# Current-in-plane giant magnetoresistance of a Co/Cu-type superlattice: Camley–Barnaś result

## Statement

**System.** Ferromagnetic layers F of thickness $t_F$ alternate with nonmagnetic spacers N of thickness $t_N$, as in a Co/Cu multilayer. The stack is periodic along $z$, and its repeat length is $d=t_F+t_N$. The current flows along $x$, in the plane. The spacer thickness is taken at the first antiferromagnetic coupling peak, so that neighbouring F moments are antiparallel (AP) at zero field. A saturating field makes them parallel (P).

**Conventions.** The electron charge is $-e$, $f_0$ is the equilibrium distribution and $f_0'=\partial f_0/\partial\varepsilon$. Each spin channel has the same electron density $n$, mass $m$ and Fermi speed $v_F$ in every layer. An electron has mean free path $\lambda_\uparrow$ in an F layer whose majority spin it carries, $\lambda_\downarrow$ in an F layer whose minority spin it carries, and $\lambda_N$ in N. The relaxation time is $\tau=\lambda/v_F$.

**Layer solution.** In each layer the deviation from equilibrium is

$$g^{\pm}=eE\tau v_x f_0'\left[1+F^{\pm}\exp\!\left(\mp\frac{z}{\tau|v_z|}\right)\right],\tag{1}$$

with the upper sign for $v_z>0$. The coefficients $F^\pm$ follow from matching at the interfaces.

**Thin layers.** When all thicknesses tend to zero at fixed ratio, with the mean free paths held fixed,

$$\frac{R_{AP}-R_P}{R_P}\to\frac{(a_\uparrow-a_\downarrow)^2}{4a_\uparrow a_\downarrow},\qquad a_s=\frac{t_F}{\lambda_s}+\frac{t_N}{\lambda_N}.\tag{2}$$

**Thick spacer.** When $t_N\to\infty$ at fixed $t_F$,

$$\frac{R_{AP}-R_P}{R_P}\sim\frac{3}{2}\,\frac{(B_\uparrow-B_\downarrow)^2}{\lambda_N^2}\left(\frac{\lambda_N}{t_N}\right)^{2}\frac{\lambda_N}{t_N}\,e^{-t_N/\lambda_N},\tag{3}$$

where $B_s=(\lambda_s-\lambda_N)(1-e^{-t_F/\lambda_s})$ and $B_\uparrow\ne B_\downarrow$. The squared factor comes from the spread of flight angles. The single factor $\lambda_N/t_N$ is the shunting by the spacer.

## Values for a model superlattice

All parameters here are assumed: $t_F=$ 1 nm, $t_N=$ 0.9 nm, $\lambda_\uparrow=$ 12 nm, $\lambda_\downarrow=$ 4 nm and $\lambda_N=$ 20 nm. The second spacer thickness in the table, also assumed, illustrates the thick-spacer regime with the AP state imposed.

| $t_N$ (nm) | limiting formula | $(R_{AP}-R_P)/R_P$ from it | from the closed form (8), (9) |
|---|---|---|---|
| 0.9 | (2) | 0.183 | 0.144 |
| 60 | (10) | 1.92 × 10⁻⁵ | 1.94 × 10⁻⁵ |

For the thin spacer, $a_\uparrow=$ 0.128 and $a_\downarrow=$ 0.295. The closed form gives a smaller ratio there than the thin-layer limit.

As the spacer thickens, the magnetoresistance from the closed form falls ever further below the thin-layer formula (2) and merges with the thick-spacer formula (10). The ratio is plotted against $t_N$ on a logarithmic scale, with the AP state imposed at every thickness and with $t_F=$ 1 nm, $\lambda_\uparrow=$ 12 nm, $\lambda_\downarrow=$ 4 nm and $\lambda_N=$ 20 nm held fixed.

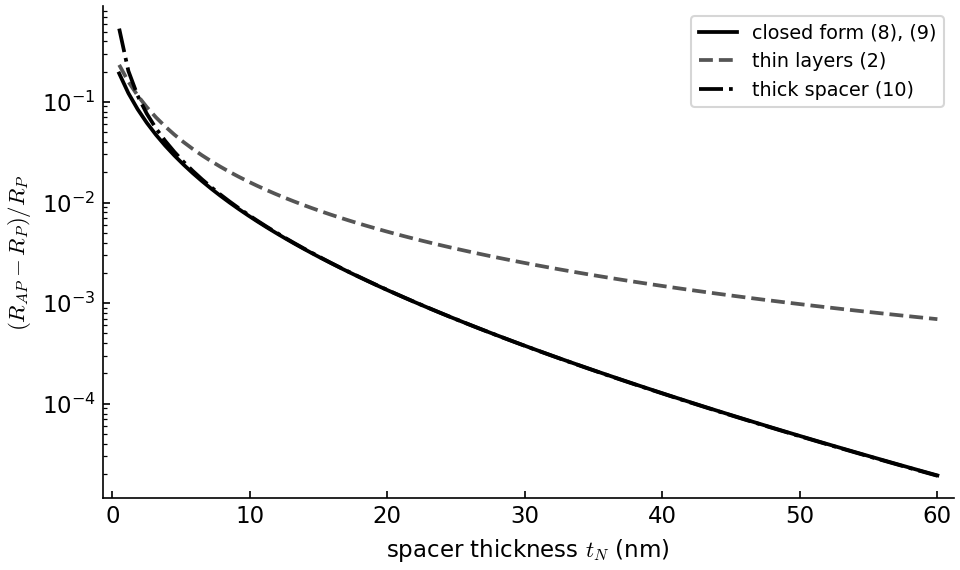

## First derivation: Boltzmann equation and matching

**Equation for one direction.** In the relaxation-time approximation the linearised Boltzmann equation is

$$v_z\frac{\partial g}{\partial z}+\frac{g}{\tau}=eEv_xf_0'.$$

Substitution shows that (1) solves it. Write $g=eEv_xf_0'\,\ell/v_F$ and $\mu=|v_z|/v_F$, and measure $z$ along the direction of motion. Then

$$\mu\frac{d\ell}{dz}+\frac{\ell}{\lambda(z)}=1.\tag{4}$$

The length $\ell$ equals $\lambda$ in a homogeneous metal. The superlattice is mirror-symmetric about the midplane of an F layer, so both directions of motion give the same spatial average $\langle\ell\rangle$.

**Conductivity.** The current is weighted by $v_x^2$, whose azimuthal average is proportional to $1-\mu^2$. Normalising to the homogeneous value $K\lambda$, with $K=ne^2/(mv_F)$, gives for one spin

$$\sigma=\frac{3K}{2}\int_0^1(1-\mu^2)\langle\ell\rangle\,d\mu.\tag{5}$$

The two spin channels conduct in parallel, and $R\propto1/\sigma$ for the total conductivity. Hence $(R_{AP}-R_P)/R_P=(\sigma_P-\sigma_{AP})/\sigma_{AP}$.

**Matching.** Let $\ell$ be continuous at the interfaces, and define

$$p_s=e^{-t_F/(\lambda_s\mu)},\quad q=e^{-t_N/(\lambda_N\mu)},\quad \delta_s=\lambda_s-\lambda_N,\quad A_s=\delta_s(1-p_s).$$

Let $X_s$ be the value of $\ell-\lambda_N$ on entry to an F layer of type $s$. By (1), its value on exit is $A_s+p_sX_s$, and the next spacer multiplies this by $q$. In the P state the next F layer has the same type, so

$$X_s^P=\frac{qA_s}{1-qp_s}.$$

In the AP state the types alternate:

$$X_\uparrow=q(A_\downarrow+p_\downarrow X_\downarrow),\qquad X_\downarrow=q(A_\uparrow+p_\uparrow X_\uparrow).\tag{6}$$

Integrating (4) over a layer gives $\int\ell\,dz=\lambda[t-\mu(\ell_{out}-\ell_{in})]$, where $t$ is the layer thickness. Summed over a period, each F layer of type $s$ together with one spacer contributes

$$\lambda_st_F+\lambda_Nt_N-\mu\delta_sA_s+\mu A_sX_s.\tag{7}$$

In the difference between P and AP, summed over both spins, the first three terms cancel. Solving (6) and collecting the rest over a common denominator gives

$$\sigma_P-\sigma_{AP}=\frac{3K}{2d}\int_0^1(1-\mu^2)\,\mu\,\frac{q\,[A_\uparrow(1-qp_\downarrow)-A_\downarrow(1-qp_\uparrow)]^2}{(1-qp_\uparrow)(1-qp_\downarrow)(1-q^2p_\uparrow p_\downarrow)}\,d\mu.\tag{8}$$

Since $0<p_s,q<1$ for $\mu>0$, the integrand is nonnegative, so $\sigma_P\ge\sigma_{AP}$ at every thickness. From (7) and the solution of (6),

$$\sigma_{AP}=\frac{3K}{2d}\int_0^1(1-\mu^2)M\,d\mu,\tag{9}$$

$$\begin{aligned}M={}&(\lambda_\uparrow+\lambda_\downarrow)t_F+2\lambda_Nt_N-\mu(\delta_\uparrow A_\uparrow+\delta_\downarrow A_\downarrow)\\&+\mu q\,\frac{2A_\uparrow A_\downarrow+q(p_\downarrow A_\uparrow^2+p_\uparrow A_\downarrow^2)}{1-q^2p_\uparrow p_\downarrow}.\end{aligned}$$

**Thin layers.** In each layer $\ell$ relaxes towards the local $\lambda$, so the periodic solution lies between the smallest and largest mean free paths, $\lambda_{min}$ and $\lambda_{max}$. Equation (4) then bounds $|d\ell/dz|$ by $\lambda_{max}/(\mu\lambda_{min})$. At fixed $\mu>0$ the variation of $\ell$ across a period therefore vanishes with the period. Integrating (4) over a period of length $P$ gives

$$\ell\to\frac{P}{\sum_i t_i/\lambda_i}.$$

Because $\ell$ is bounded, dominated convergence carries this limit through the integral in (5).

In the P state $P=d$, and the sum is $a_\uparrow$ for one spin and $a_\downarrow$ for the other. In the AP state $P$ is twice $d$, and the sum is $a_\uparrow+a_\downarrow$ for both spins. Thus

$$\sigma_P\to Kd\left(\frac1{a_\uparrow}+\frac1{a_\downarrow}\right),\qquad \sigma_{AP}\to\frac{4Kd}{a_\uparrow+a_\downarrow},$$

and $\sigma_P/\sigma_{AP}-1$ gives (2).

**Thick spacer.** For $t_N\to\infty$, $q\to0$ and the fraction in (8) reduces to $q(A_\uparrow-A_\downarrow)^2$. In $M$ the term $2\lambda_Nt_N$ grows while the others stay bounded. Since the angular weight $\tfrac{3}{2}(1-\mu^2)$ integrates to unity over $0<\mu<1$,

$$\frac{R_{AP}-R_P}{R_P}\sim\frac{3}{4\lambda_Nt_N}\int_0^1(1-\mu^2)\,\mu\,e^{-t_N/(\lambda_N\mu)}(A_\uparrow-A_\downarrow)^2d\mu.\tag{10}$$

The exponential selects $\mu$ near 1. Put $\mu=1-w$ and $x=t_N/\lambda_N$. To leading order $1-\mu^2$ is twice $w$, the exponential is $e^{-x-xw}$, and $A_s=B_s$. Since $\int_0^\infty2we^{-xw}dw=2/x^2$, equation (3) follows.

## Second derivation: survival along trajectories

**Energy gained since the last collision.** Suppose each collision restores the local equilibrium distribution. An electron that has flown freely for a time $t$ has gained the energy $-eEv_xt$ from the field, to first order in $E$. Its state therefore carries the deviation $g=eEv_xf_0't$. Averaging over $t$ replaces $v_Ft$ by the mean path flown since the last collision,

$$\ell=\int_0^\infty e^{-\Phi(S)}\,dS,\qquad \Phi(S)=\int_0^S\frac{dS'}{\lambda},\tag{11}$$

where $S$ is measured backwards along the straight trajectory. Summing the current over directions gives the angular weight $\tfrac{3}{2}(1-\mu^2)$ and the prefactor $K$. No interface coefficients are needed.

**Thin layers.** Let $\Sigma=\sum_i t_i/\lambda_i$ over a period $P$. The trajectory crosses one period in a path $P/\mu$, and $\Phi$ then grows by $\Sigma/\mu$. Hence $\Phi(S)$ differs from $S\Sigma/P$ by at most $\Sigma/\mu$, and

$$e^{-\Sigma/\mu}\frac{P}{\Sigma}\le\ell\le e^{\Sigma/\mu}\frac{P}{\Sigma}.$$

For thin layers $\Sigma\to0$, so $\ell/(P/\Sigma)\to1$ at each $\mu>0$. By (11), $\ell$ cannot exceed the largest mean free path, so the angular integral converges to the same limit. An electron thus samples the scattering rate averaged over the layers. The averages of $1/\lambda$ are $a_\uparrow/d$ and $a_\downarrow/d$ for the two spins in P, and $\tfrac{1}{2}(a_\uparrow+a_\downarrow)/d$ for each spin in AP. The total conductivities stand in the ratio

$$\frac{\sigma_P}{\sigma_{AP}}\to\frac{1/a_\uparrow+1/a_\downarrow}{4/(a_\uparrow+a_\downarrow)}=\frac{(a_\uparrow+a_\downarrow)^2}{4a_\uparrow a_\downarrow}.$$

Subtracting 1 gives (2).

**Thick spacer.** The spatial average of (11) is a sum over pairs of points: a start $z'$ and an end $z$, joined by a free flight. Sort the pairs by the F layers that the flight touches.

- Flights touching no F layer or one F layer give the same total in P and AP. In both states each F layer has type $\uparrow$ for one spin and type $\downarrow$ for the other.
- Flights touching two neighbouring F layers cross the whole spacer between them and carry one factor $q$.
- Flights touching more F layers carry at least $q^2$ and drop out at leading order.

For the second class the double integral factorises. The starting points lie in the first F layer or in the spacer before it. To leading order in $q$ their total weight is

$$\lambda_s(1-p_s)+\lambda_Np_s=\lambda_N+A_s.$$

The end points give $\mu(\lambda_N+A_{s'})$ by the same integral. Each spacer thus contributes $\mu q(\lambda_N+A_s)(\lambda_N+A_{s'})$. Summed over spins, P minus AP is

$$\mu q\left[(\lambda_N+A_\uparrow)-(\lambda_N+A_\downarrow)\right]^2=\mu q(A_\uparrow-A_\downarrow)^2.$$

There is one spacer per length $d$, so

$$\sigma_P-\sigma_{AP}\sim\frac{3K}{2d}\int_0^1(1-\mu^2)\mu q(A_\uparrow-A_\downarrow)^2d\mu.$$

Flights within the spacer dominate the conductivity, which tends to $K\lambda_N$ for each of the two spins, while $d/t_N\to1$. Division gives (10). Now put $\mu=1/(1+y)$. Near $y=0$ the factor $1-\mu^2$ is twice $y$, and $q=e^{-x}e^{-xy}$. The integral over $y$ supplies $2/x^2$ and yields (3).

## Consequences

The difference $a_\uparrow-a_\downarrow=t_F(1/\lambda_\uparrow-1/\lambda_\downarrow)$ does not contain $t_N$, whereas both factors of the denominator in (2) grow with it. The thin-layer ratio therefore falls as the spacer thickens. Its upper bound, approached when $t_N/\lambda_N$ vanishes against $t_F/\lambda_\uparrow$ and $t_F/\lambda_\downarrow$, is

$$\frac{(\lambda_\uparrow-\lambda_\downarrow)^2}{4\lambda_\uparrow\lambda_\downarrow},$$

which equals 0.333 for the model superlattice. For $\lambda_\uparrow=\lambda_\downarrow$ the magnetoresistance vanishes at every thickness, because then $A_\uparrow=A_\downarrow$ and $p_\uparrow=p_\downarrow$ in (8).

## What each route assumes

**Both routes** assume a periodic stack, collinear moments, a uniform in-plane field and linear response. They take one spherical Fermi surface for all layers and both spins. Interfaces neither reflect nor scatter, spin is conserved, and bending of trajectories by the magnetic field is left out.

**The first route** assumes the Boltzmann equation with a relaxation time for each layer and spin, and continuity of $g$ at each interface. It yields (8) and (9) for any thickness, from which the thick-spacer limit follows.

**The second route** assumes straight classical flights, independent collisions with local rate $v_F/\lambda$, and complete loss of the field-induced deviation at each collision. It obtains the two limits directly, by averaging the collision rate for thin layers and by counting single spacer crossings for a thick spacer.